\section*{Baroclinic waves in a rotating melt}

\subsection*{The layer and its equations}

\textbf{Student.} A melt that is hotter on top is stably stratified. Under what conditions can a radial temperature gradient make waves grow in it?

\textbf{Lecturer.} Take a model melt in an annulus of mean radius $R$, width $L$ and depth $H$, turning about the vertical at angular velocity $\Omega$. Straighten the annulus into a channel of period $2\pi R$, with $x$ along the rotation, $y$ radially inward and $z$ upward from mid-depth. The side walls at $y=0,L$ and the flat lids at $z=\pm H/2$ are impermeable. The liquid is Boussinesq, without viscosity or heat diffusion. Its buoyancy is $g\beta(T-T_0)$, with gravity $g$, expansion coefficient $\beta>0$ and reference temperature $T_0$; centrifugal buoyancy is left out.

Impose uniform temperature gradients, with the top and the outer wall hotter, and define
\begin{equation}
f=2\Omega,\qquad N^2=g\beta\frac{\partial T}{\partial z},\qquad
S=\frac{g\beta}{f}\left|\frac{\partial T}{\partial r}\right|.
\label{eq:def}
\end{equation}
The basic buoyancy is $B=N^2z-fSy$. With coordinate subscripts denoting derivatives, geostrophic and hydrostatic balance give the thermal-wind relation $fU_z=-B_y$. The basic flow along $x$ is therefore $U=Sz$, the frame turning with the liquid at mid-depth.

\textbf{Student.} That is a steady state. What governs a disturbance?

\textbf{Lecturer.} Let it be infinitesimal, hydrostatic and of small Rossby number, so that the linear quasi-geostrophic equations hold. A stream function $\psi$ gives its horizontal velocity $(u,v)=(-\psi_y,\psi_x)$ and its buoyancy $b=f\psi_z$. With vertical velocity $w$, horizontal Laplacian $\nabla^2$ and $D=\partial_t+U\partial_x$, the vorticity and buoyancy equations are
\begin{equation}
D\nabla^2\psi=fw_z,
\label{eq:vort}
\end{equation}
\begin{equation}
fD\psi_z-fS\psi_x+N^2w=0,
\label{eq:buoy}
\end{equation}
with $w=0$ on the lids. The side walls and the period admit the horizontal structure $e^{ikx}\sin ly$, where $k=m/R$ and $l=n\pi/L$ with positive integers $m,n$; real parts are understood. Put
\begin{equation}
K^2=k^2+l^2,\qquad \mu=\frac{KHN}{f}.
\end{equation}
The Rossby number is $KSH/f=\mu S/N$.

\subsection*{First route: an eigenvalue problem for the vertical velocity}

\textbf{Student.} There are two unknown fields, and the lids constrain $w$. Why not eliminate $\psi$?

\textbf{Lecturer.} That is the first route. Let $\psi$ and $w$ have amplitudes $\hat\psi(z)$ and $\hat w(z)$ and the time factor $e^{-ikct}$, so that the growth rate is $\sigma=k\,\mathrm{Im}\,c$. With $V=Sz-c$ and primes for $d/dz$, equation \eqref{eq:vort} gives $\hat\psi=if\hat w'/(kK^2V)$. Equation \eqref{eq:buoy} reads $ikf(V\hat\psi'-S\hat\psi)+N^2\hat w=0$, and substitution yields
\begin{equation}
\hat w''-\frac{2S}{V}\hat w'-\frac{K^2N^2}{f^2}\hat w=0.
\end{equation}

\textbf{Student.} You divided by $V$, which vanishes where the flow matches the wave speed.

\textbf{Lecturer.} A growing mode has $\mathrm{Im}\,c\neq0$, so $V$ has no zero at real $z$. Set $C=c/(SH)$ and $\xi=\mu(z/H-C)$. Then
\begin{equation}
\hat w_{\xi\xi}-\frac{2}{\xi}\hat w_\xi-\hat w=0,
\end{equation}
which is solved by $(1-\xi)e^{\xi}$ and $(1+\xi)e^{-\xi}$. Their Wronskian is $2\xi^2\neq0$, so they span the solutions. The lids lie at $\xi_\pm=\mu(\pm\frac12-C)$, with $\xi_+-\xi_-=\mu$. A nonzero combination vanishes on both lids when the determinant vanishes:
\begin{equation}
(1-\xi_+)(1+\xi_-)e^{\mu}-(1+\xi_+)(1-\xi_-)e^{-\mu}=0.
\end{equation}
Multiplying out gives $(1-\xi_+\xi_-)\sinh\mu=\mu\cosh\mu$. Since $\xi_+\xi_-=\mu^2(C^2-\frac14)$,
\begin{equation}
\mu^2C^2=-G^2,\qquad G^2\equiv\mu\coth\mu-1-\frac{\mu^2}{4}.
\label{eq:disp}
\end{equation}
A growing mode exists if and only if $G^2>0$. Then $c=\pm iSHG/\mu$ with $G>0$: one mode grows, one decays, and both are stationary relative to the mid-depth flow. Reversing the radial gradient reverses $U$ and $c$, which leaves this pair of rates unchanged.

\textbf{Student.} I cannot read a cutoff from that expression.

\textbf{Lecturer.} Use $\coth(\mu/2)+\tanh(\mu/2)=2\coth\mu$ to factor it:
\begin{equation}
G^2=\left(\coth\frac{\mu}{2}-\frac{\mu}{2}\right)
\left(\frac{\mu}{2}-\tanh\frac{\mu}{2}\right).
\end{equation}
The second factor is positive for $\mu>0$. The first falls monotonically from $+\infty$ to $-\infty$, so it has a single zero $\mu_c$. Exponential growth thus requires
\begin{equation}
\frac{KHN}{f}<\mu_c=2.399,\qquad \frac{\mu_c}{2}=\coth\frac{\mu_c}{2}.
\label{eq:cut}
\end{equation}
This is the Eady cutoff. Below it, $\sigma=kSHG/\mu$, or
\begin{equation}
\sigma=\frac{k}{K}\,\frac{fS}{N}\,G(\mu).
\label{eq:rate}
\end{equation}

\textbf{Student.} Could $G$ have several peaks?

\textbf{Lecturer.} In the partial-fraction expansion
\begin{equation}
\mu\coth\mu=1+\sum_{j=1}^{\infty}\frac{2\mu^2}{\mu^2+j^2\pi^2}
\end{equation}
each term of the sum is strictly concave in $\mu^2$, and hence so is $G^2$. As $G^2$ vanishes at $\mu=0$ and $\mu_c$, it has one maximum between them. Setting its derivative to zero gives $\coth\mu-\mu/\sinh^2\mu=\mu/2$, with root $\mu_*=1.606$. Therefore
\begin{equation}
\sigma\le\sigma_{\max}=G(\mu_*)\,\frac{fS}{N}=0.310\,\frac{fS}{N}.
\label{eq:max}
\end{equation}
The bound is approached at $\mu=\mu_*$ as $l/k\to0$; side walls keep $k/K$ below one.

\subsection*{Second route: two boundary waves as an initial-value problem}

\textbf{Student.} You put the exponential in by hand, and a determinant does not tell me why short waves fail to grow.

\textbf{Lecturer.} Then return to \eqref{eq:vort} and \eqref{eq:buoy} and leave the time dependence free. Differentiate \eqref{eq:buoy} with respect to $z$. The two terms in $S\psi_{xz}$ cancel, leaving $w_z=-(f/N^2)D\psi_{zz}$. Inserted in \eqref{eq:vort}, this gives conservation of potential vorticity,
\begin{equation}
Dq=0,\qquad q=\nabla^2\psi+\frac{f^2}{N^2}\psi_{zz}.
\label{eq:pv}
\end{equation}
Start with $q=0$, so that it stays zero. Write $\psi=\phi(Z,t)e^{ikx}\sin ly$ with $Z=z/H$; then $\phi_{ZZ}=\mu^2\phi$. The slopes $\theta_\pm=\phi_Z(\pm\frac12,t)$ are proportional to the buoyancy on the lids, and they fix the whole field:
\begin{equation}
\phi=\frac{\theta_+\cosh[\mu(Z+\frac12)]-\theta_-\cosh[\mu(Z-\frac12)]}{\mu\sinh\mu}.
\label{eq:inv}
\end{equation}
On the lids $w=0$, and \eqref{eq:buoy} becomes
\begin{equation}
\left(\frac{d}{dt}\pm\frac{ikSH}{2}\right)\theta_\pm=ikSH\,\phi(\pm\tfrac12,t).
\end{equation}
Insert \eqref{eq:inv} and use the time $\tau=kSHt/\mu=(k/K)(fS/N)t$:
\begin{equation}
\frac{d}{d\tau}\begin{pmatrix}\theta_+\\ \theta_-\end{pmatrix}
=M\begin{pmatrix}\theta_+\\ \theta_-\end{pmatrix},\qquad
M=i\begin{pmatrix}-a&-\gamma\\ \gamma&a\end{pmatrix},
\label{eq:pair}
\end{equation}
where $a=\mu/2-\coth\mu$ and $\gamma=1/\sinh\mu$.

\textbf{Student.} Without $\gamma$, each lid carries a wave of constant amplitude. Where is the growth?

\textbf{Lecturer.} In the coupling. In $a$, the term $\mu/2$ is advection by the flow at the lid and $-\coth\mu$ is propagation against that flow. Through $\gamma$, each wave's velocity field moves liquid across the temperature gradient on the other lid. Take equal amplitudes, $\theta_\pm=Ae^{i\epsilon_\pm}$, and let $\Delta=\epsilon_--\epsilon_+$. Both rows of \eqref{eq:pair} give the same amplitude equation, so the amplitudes stay equal, and
\begin{equation}
\frac{1}{A}\frac{dA}{d\tau}=\gamma\sin\Delta,\qquad
\frac{d\Delta}{d\tau}=2(a+\gamma\cos\Delta).
\end{equation}
If $|a|<\gamma$, the phase locks at $\cos\Delta=-a/\gamma$. The root with $\sin\Delta>0$ attracts, because the slope of the phase equation there, $-2\gamma\sin\Delta$, is negative. The locked pair grows in $\tau$ at the rate $\sqrt{\gamma^2-a^2}$.

The half-angle identities give
\begin{equation}
\gamma+a=\frac{\mu}{2}-\tanh\frac{\mu}{2}>0,\qquad
\gamma-a=\coth\frac{\mu}{2}-\frac{\mu}{2}.
\end{equation}
Locking with growth therefore needs $\mu/2<\coth(\mu/2)$, which is \eqref{eq:cut}. For shorter waves $a>\gamma$: the coupling is too weak to stop the shear from sliding one pattern past the other. Moreover, $\coth^2\mu-1/\sinh^2\mu=1$ gives
\begin{equation}
\gamma^2-a^2=\mu\coth\mu-1-\frac{\mu^2}{4}=G^2.
\end{equation}
Converting $\tau$ back to $t$ yields \eqref{eq:rate}, and with it the maximum \eqref{eq:max}. At $\mu_*$ the upper buoyancy pattern is displaced toward positive $x$ from the lower one by a phase of 47.8 degrees.

\textbf{Student.} Equal amplitudes are a special start. Another might grow beyond the cutoff.

\textbf{Lecturer.} Squaring the matrix gives $M^2=G^2I$, with $I$ the identity, so every start evolves by
\begin{equation}
e^{M\tau}=I\cosh G\tau+M\,\frac{\sinh G\tau}{G}.
\label{eq:prop}
\end{equation}
Beyond the cutoff $G$ is imaginary and this is bounded. At the cutoff it becomes $I+M\tau$, which allows linear growth.

\subsection*{A model melt}

\textbf{Student.} The maximum rate contains $f$. Does faster rotation raise it?

\textbf{Lecturer.} By \eqref{eq:def}, $fS=g\beta|\partial T/\partial r|$, so at fixed gradients $\sigma_{\max}$ is independent of $\Omega$. Rotation changes $\mu$ and thereby selects the waves that grow.

For a model melt between a crystal and its crucible wall, take $R=0.3$ m, $L=0.15$ m, $H=0.1$ m and $\Omega=0.5$ s$^{-1}$. Let the gradients be 300 K/m vertically and 30 K/m radially, take $g=9.81$ m/s$^2$, and assume an expansion coefficient of 10⁻⁴ K$^{-1}$. Then $N=0.542$ s$^{-1}$, $S=0.0294$ s$^{-1}$ and $\sigma_{\max}=0.0168$ s$^{-1}$.

Among the model's waves with $n=1$, those up to $m=11$ grow. The fastest has $m=8$, $\mu=1.84$ and Rossby number 0.10. Its rate is 0.0127 s$^{-1}$, an e-folding time of 78.6 s. 

The growth rate $\sigma$ of this melt is plotted against $\mu$, with the gradients above and $\Omega=0.5$ s$^{-1}$ held fixed. The curve is the limit $l/k\to0$, which reaches $\sigma_{\max}$ at $\mu_*=1.606$ and ends at zero at the cutoff $\mu_c=2.399$. The points are the waves with $n=1$, from $m=1$ on the left to $m=11$ on the right; they lie below the curve by the factor $k/K$, which rises with $m$ and so moves the fastest wave to $\mu=1.84$, beyond $\mu_*$.

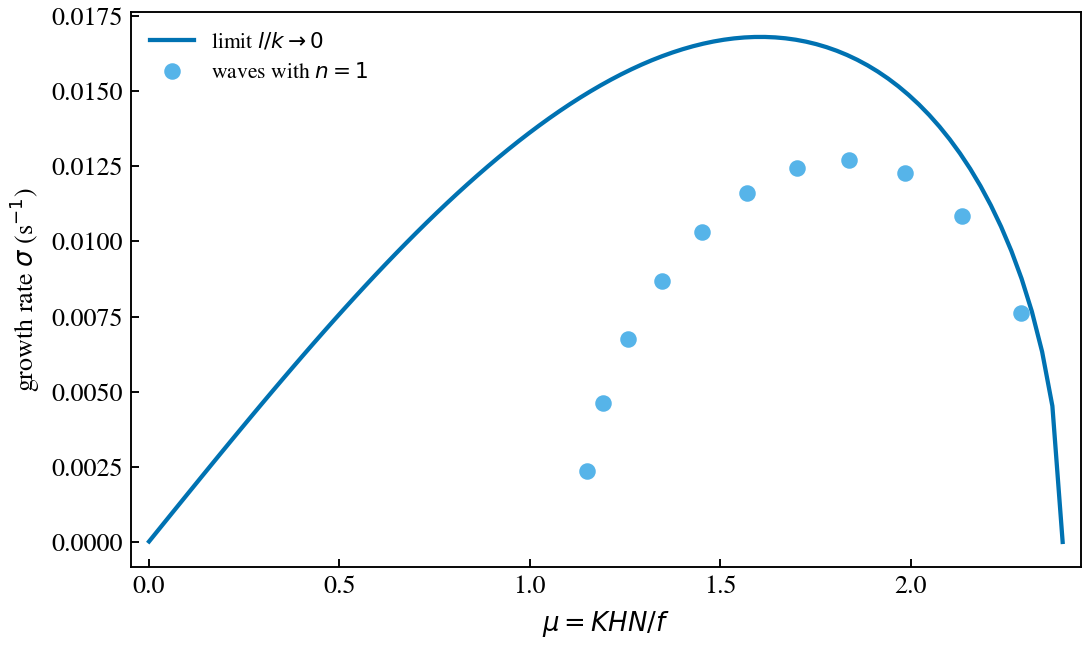

\subsection*{What each route assumes}

\textbf{Student.} Both routes start from the same equations. In what sense are they independent?

\textbf{Lecturer.} Each obtains $G^2$ without using the other's result. They share the premises of \eqref{eq:vort} and \eqref{eq:buoy}: a Boussinesq liquid without viscosity, heat diffusion or centrifugal buoyancy; a straight channel with flat, impermeable lids; constant $f$, $S$ and $N^2>0$; and infinitesimal hydrostatic disturbances with $\mu S/N\ll1$. These premises are the range of validity of the cutoff and the rate.

The first route adds a single exponential time dependence with nonreal $c$. It finds every exponentially growing normal mode and makes no assumption about $q$. It says nothing about disturbances whose vertical shape changes with time.

The second route leaves the time dependence free. It uses the absence of a source in \eqref{eq:pv}, which followed from constant $S$ and $N$, and it assumes $q=0$ initially. The equal amplitudes served the phase argument and were dropped in \eqref{eq:prop}.

\textbf{Student.} Then nonzero $q$ could hide a faster instability from the second route.

\textbf{Lecturer.} By \eqref{eq:pv} its amplitude evolves as $\hat q(z,t)=\hat q(z,0)e^{-ikSzt}$, with constant modulus at each height. It adds to $\phi$ a part that has zero slope on the lids and obeys $\phi_{ZZ}-\mu^2\phi=(NH/f)^2\hat q$. For bounded initial $\hat q$, the maximum principle bounds this part by $\max|\hat q|/K^2$, so it enters \eqref{eq:pair} as a bounded forcing. Integrating that forcing against \eqref{eq:prop} gives at most a power of $\tau$ for $\mu\ge\mu_c$, and at most a constant times $e^{G\tau}$ for $\mu<\mu_c$. The cutoff \eqref{eq:cut} for exponential growth and the maximum rate \eqref{eq:max} therefore hold for any bounded initial potential vorticity.